\section*{Barrier penetration and the overlap in a wide polar well}

A well $0<z<L$ carries a uniform, unscreened polarisation field $F$ that presses the electron against $z=0$ and the hole against $z=L$. We use single-band envelopes without Coulomb interaction, with masses $m_j$ ($j=e,h$) common to well and barriers. The overlap of the normalised ground states is $S=\int\psi_e\psi_h\,dz$. The assumption examined is that the barriers are infinitely high.

\subsection*{Where the assumption enters}

At distance $s$ from its own wall, a carrier has potential energy $eFs$. Taking the well wide enough to ignore the opposite wall, we have
\begin{equation}
\psi_j=\frac{\mathrm{Ai}(s/l_j-b_j)}{\sqrt{l_jN_j}},\qquad l_j^3=\frac{\hbar^2}{2m_jeF},
\end{equation}
with energy $eFl_jb_j$ and normalisation constant $N_j$. As a second wide-well premise, we continue both Airy functions over the whole axis in $S$. The Fourier transform of $\mathrm{Ai}(z/l)$ is $l\exp(il^3k^3/3)$, so the cubed lengths add in the convolution:
\begin{equation}\label{eq:general}
S=\frac{1}{c}\sqrt{\frac{l_el_h}{N_eN_h}}\,
\mathrm{Ai}\!\left(\frac{L-b_el_e-b_hl_h}{c}\right),\qquad
c^3=l_e^3+l_h^3=\frac{\hbar^2}{2\mu eF},
\end{equation}
where $\mu$ is the reduced mass.

The barriers enter through $b_j$ and $N_j$. An infinite barrier forces a node at $s=0$, so $b_j=a_1=2.338$, with $-a_1$ the first zero of $\mathrm{Ai}$, and $N_j=\mathrm{Ai}'(-a_1)^2$. Hence
\begin{equation}
S_0(L)=\frac{\sqrt{l_el_h}}{c\,\mathrm{Ai}'(-a_1)^2}\,\mathrm{Ai}(x),\qquad
x=\frac{L-a_1(l_e+l_h)}{c}.
\end{equation}
For $x\gg1$, $\ln S_0\simeq-\tfrac23x^{3/2}$: the reduced mass sets the decay scale $c$.

\subsection*{Finite barriers}

Give the region $s<0$ a constant potential energy $V_j$, and define
\begin{equation}
d_j=\frac{\hbar}{\sqrt{2m_jV_j}},\qquad \epsilon_j=\frac{d_j}{l_j}.
\end{equation}
Dropping the index, the envelope there varies as $\exp(\kappa s)$ with $\kappa l=\sqrt{\epsilon^{-2}-b}$. Continuity of $\psi'/\psi$ requires
\begin{equation}
\frac{\mathrm{Ai}(-b)}{\mathrm{Ai}'(-b)}=\frac{\epsilon}{\sqrt{1-b\epsilon^2}}.
\end{equation}
Put $b=a_1-\delta$ and expand for small $\epsilon$. By $\mathrm{Ai}''(t)=t\,\mathrm{Ai}(t)$, the left side is $\delta+a_1\delta^3/3+\dots$; the right side is $\epsilon+a_1\epsilon^3/2+\dots$ Therefore
\begin{equation}
\delta=\epsilon+\frac{a_1}{6}\epsilon^3+O(\epsilon^4).
\end{equation}
The normalisation integral loses a fraction $\delta^3/3$ inside the well and gains $\epsilon^3/2$ from the tail:
\begin{equation}
N=\mathrm{Ai}'(-b)^2+\left(b+\frac{1}{2\kappa l}\right)\mathrm{Ai}(-b)^2
=\mathrm{Ai}'(-a_1)^2\left[1+\frac{\epsilon^3}{6}+O(\epsilon^4)\right].
\end{equation}
Through second order, then, $N$ is unchanged and $bl=a_1l-d$: each envelope slides a distance $d$ towards its barrier. Equation~\eqref{eq:general} becomes
\begin{equation}\label{eq:shift}
S_1=S_0(L+d_e+d_h).
\end{equation}
To first order in the shift,
\begin{equation}
\ln\frac{S_1}{S_0}\simeq\frac{\mathrm{Ai}'(x)}{\mathrm{Ai}(x)}\,\frac{d_e+d_h}{c}
\simeq-\sqrt{x}\,\frac{d_e+d_h}{c},
\end{equation}
the last form holding for $x\gg1$. Penetration moves the carriers apart and lowers their overlap.

\subsection*{Size of the correction}

Model an InGaN single well of width $10$~nm before screening by the assumed values $F=0.15$~V/nm, $m_e=0.2\,m_0$, $m_h=1.5\,m_0$, $V_e=0.6$~eV and $V_h=0.3$~eV, where $m_0$ is the free-electron mass. Then $l_e=1.08$~nm, $l_h=0.553$~nm, $c=1.13$~nm and $x=5.47$, giving $S_0=5.06 \times 10^{-5}$. The shifts are $d_e=0.563$~nm and $d_h=0.291$~nm, and Eq.~\eqref{eq:shift} yields $S_1/S_0=0.156$.

Since $\epsilon_e=0.52$ and $\epsilon_h=0.53$, we check the expansion numerically, dropping both wide-well premises as well. Combinations of $\mathrm{Ai}$ and $\mathrm{Bi}$ are matched to exponential tails at both walls, with potential energy $V_j+eFL$ for $s>L$. This gives $S/S_0=0.126$, against $0.998$ for infinite barriers. The first-order shift thus accounts for $90$\% of $\ln(S/S_0)$. In this model the wide-well premises change the infinite-barrier overlap by less than one per cent, whereas assuming infinite barriers overestimates $S$ by a factor of $7.9$ and $S^2$ by a factor of $63$.

The overlap falls further below its infinite-barrier value as the well widens, and the first-order shift captures most of this reduction in $\ln S$ throughout. The figure shows $S/S_0$ against $L$ at fixed $F=0.15$~V/nm, with the same masses and barrier heights as above. The upper curve uses the shift formula, Eq.~\eqref{eq:shift}; the lower uses Eq.~\eqref{eq:general} with $b_j$ and $N_j$ from the unexpanded matching condition, still under the wide-well premises.

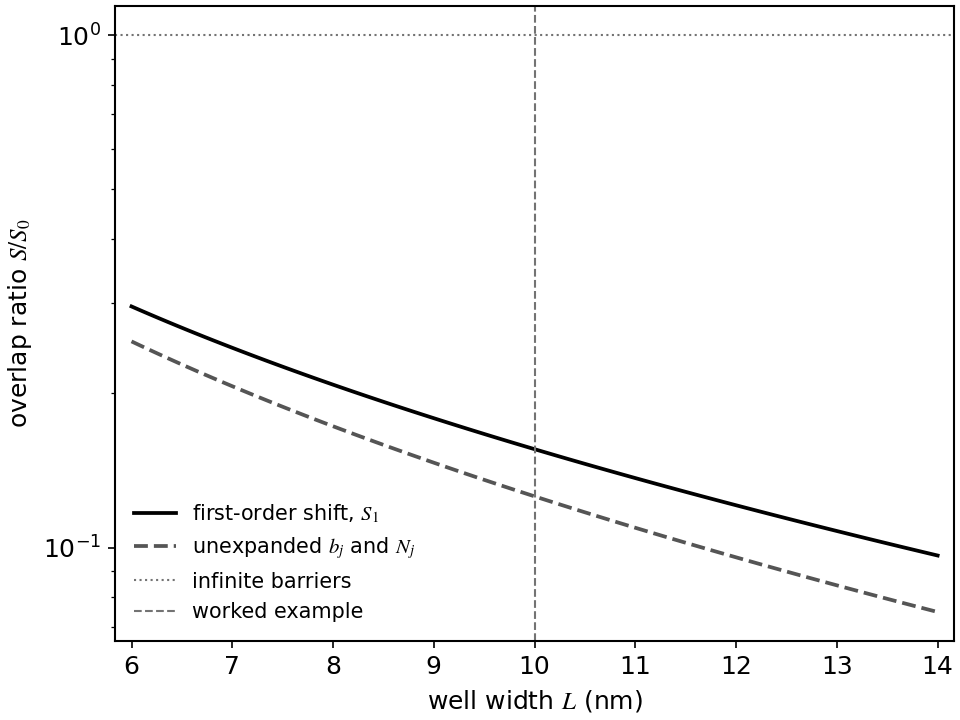

